## Froehlich vertex of monolayer h-BN: the assumption of no nearby gate

**Conventions.** Gaussian units are used. The electron has charge $-e$, $A$ is the cell area, and fields vary as $e^{i\mathbf q\cdot\mathbf r}$ in the plane. The Born charges $Z^*_\kappa$ are in units of $e$, and the eigenvectors obey $\sum_\kappa|\mathbf e_\kappa|^2=1$. The factor $N^{-1/2}$ for $N$ cells is left out of $g$, and the electronic overlap is set to 1.

**Statement.** For a sheet of zero thickness in vacuum, with in-plane electronic polarizability $\alpha_{2D}$ per area and $r_{\rm eff}=2\pi\alpha_{2D}$,

$$g(\mathbf q)=i\,\frac{2\pi e^2}{A}\,\frac{S}{1+r_{\rm eff}q},\qquad S=\sum_\kappa\sqrt{\frac{\hbar}{2M_\kappa\omega}}\;\hat{\mathbf q}\cdot Z^*_\kappa\cdot\mathbf e_\kappa .$$

As $q\to0$ this stays finite and, for fixed $\mathbf e_\kappa$, depends on the direction $\hat{\mathbf q}$. The assumption examined here is that no conductor lies near the sheet. It enters through the kernel $2\pi e^2/q$.

Let a perfectly conducting, grounded gate lie a distance $d$ below the sheet, with vacuum between them. With $\omega$ and $\mathbf e_\kappa$ held fixed and $x=e^{-2qd}$,

$$\frac{g_d}{g}=1-\frac{x}{1+r_{\rm eff}q(1-x)}=1-\frac{x}{1+r_{\rm eff}q}+O(x^2).$$

The term linear in $x$ is the first correction. At fixed $d$, however, $g_d\to i(2\pi e^2/A)\,S\,2qd$ as $q\to0$, so the vertex vanishes. The finite limit therefore requires $d\to\infty$ before $q\to0$.

**Size in h-BN.** Take a model monolayer with an assumed $r_{\rm eff}$ of 8 Å and an assumed gate distance of 10 nm. The relative loss is $1-g_d/g$.

| $q$ (nm⁻¹) | First correction to the loss, $x/(1+r_{\rm eff}q)$ | Full loss |
|---|---|---|
| 0.02 | 0.660 | 0.667 |
| 0.1 | 0.125 | 0.127 |
| 0.3 | 0.00200 | 0.00200 |

The full loss falls as $q$ grows, because its numerator decreases and its denominator increases. It equals one half at $q=$ 0.0340 nm⁻¹, so at smaller wavevectors the gate removes more than half of the vertex.

Every curve with a gate falls to zero as $q\to0$, while the curve without one rises to its finite limit. Plotted is the vertex magnitude in units of $2\pi e^2|S|/A$ for $r_{\rm eff}=$ 8 Å, without a gate and with gates at 10 nm, 30 nm and 100 nm. The farther away the gate, the smaller the wavevector at which its curve leaves the ungated one.

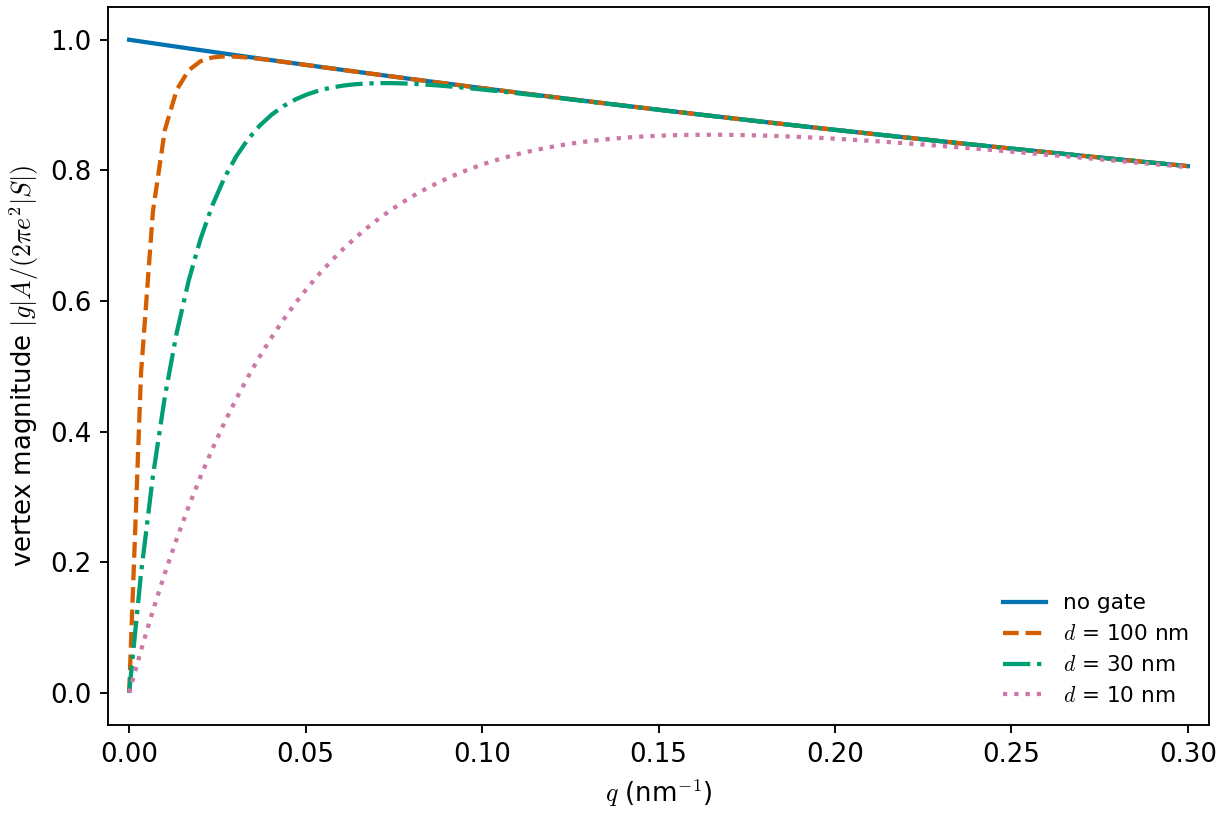

**Proof.**

1. *Kernel.* Put a charge density $\sigma e^{i\mathbf q\cdot\mathbf r}$ at $z=0$ and the gate at $z=-d$. For $z\ge-d$ the potential amplitude is
$$\phi(z)=\frac{2\pi\sigma}{q}\left[e^{-q|z|}-e^{-q(z+2d)}\right].$$
It satisfies $\phi''=q^2\phi$ away from the sheet, its slope jumps by $-4\pi\sigma$ at $z=0$, and it vanishes at the gate and as $z\to\infty$. In the sheet, $\phi(0)=K\sigma$ with $K=(2\pi/q)(1-x)$.

2. *Screening.* The electronic polarization $-i\mathbf q\,\alpha_{2D}\phi$ carries the charge $-q^2\alpha_{2D}\phi$. Hence $\phi=K(\sigma-q^2\alpha_{2D}\phi)$, which gives
$$\phi=\frac{2\pi\sigma}{q}\,\frac{1-x}{1+r_{\rm eff}q(1-x)} .$$
The gate thus weakens both the bare potential and its screening.

3. *Vertex.* The phonon polarization $\mathbf P=(e/A)\sum_\kappa\sqrt{\hbar/(2M_\kappa\omega)}\,Z^*_\kappa\cdot\mathbf e_\kappa$ carries the charge $\sigma=-i\mathbf q\cdot\mathbf P=-iqeS/A$. The electron energy $-e\phi$ is then
$$g_d=i\,\frac{2\pi e^2}{A}\,S\,\frac{1-x}{1+r_{\rm eff}q(1-x)} .$$
Setting $x=0$ recovers $g$, and division by $g$ gives the stated ratio. For $q\to0$ at fixed $d$, $1-x\to2qd$ gives the vanishing limit.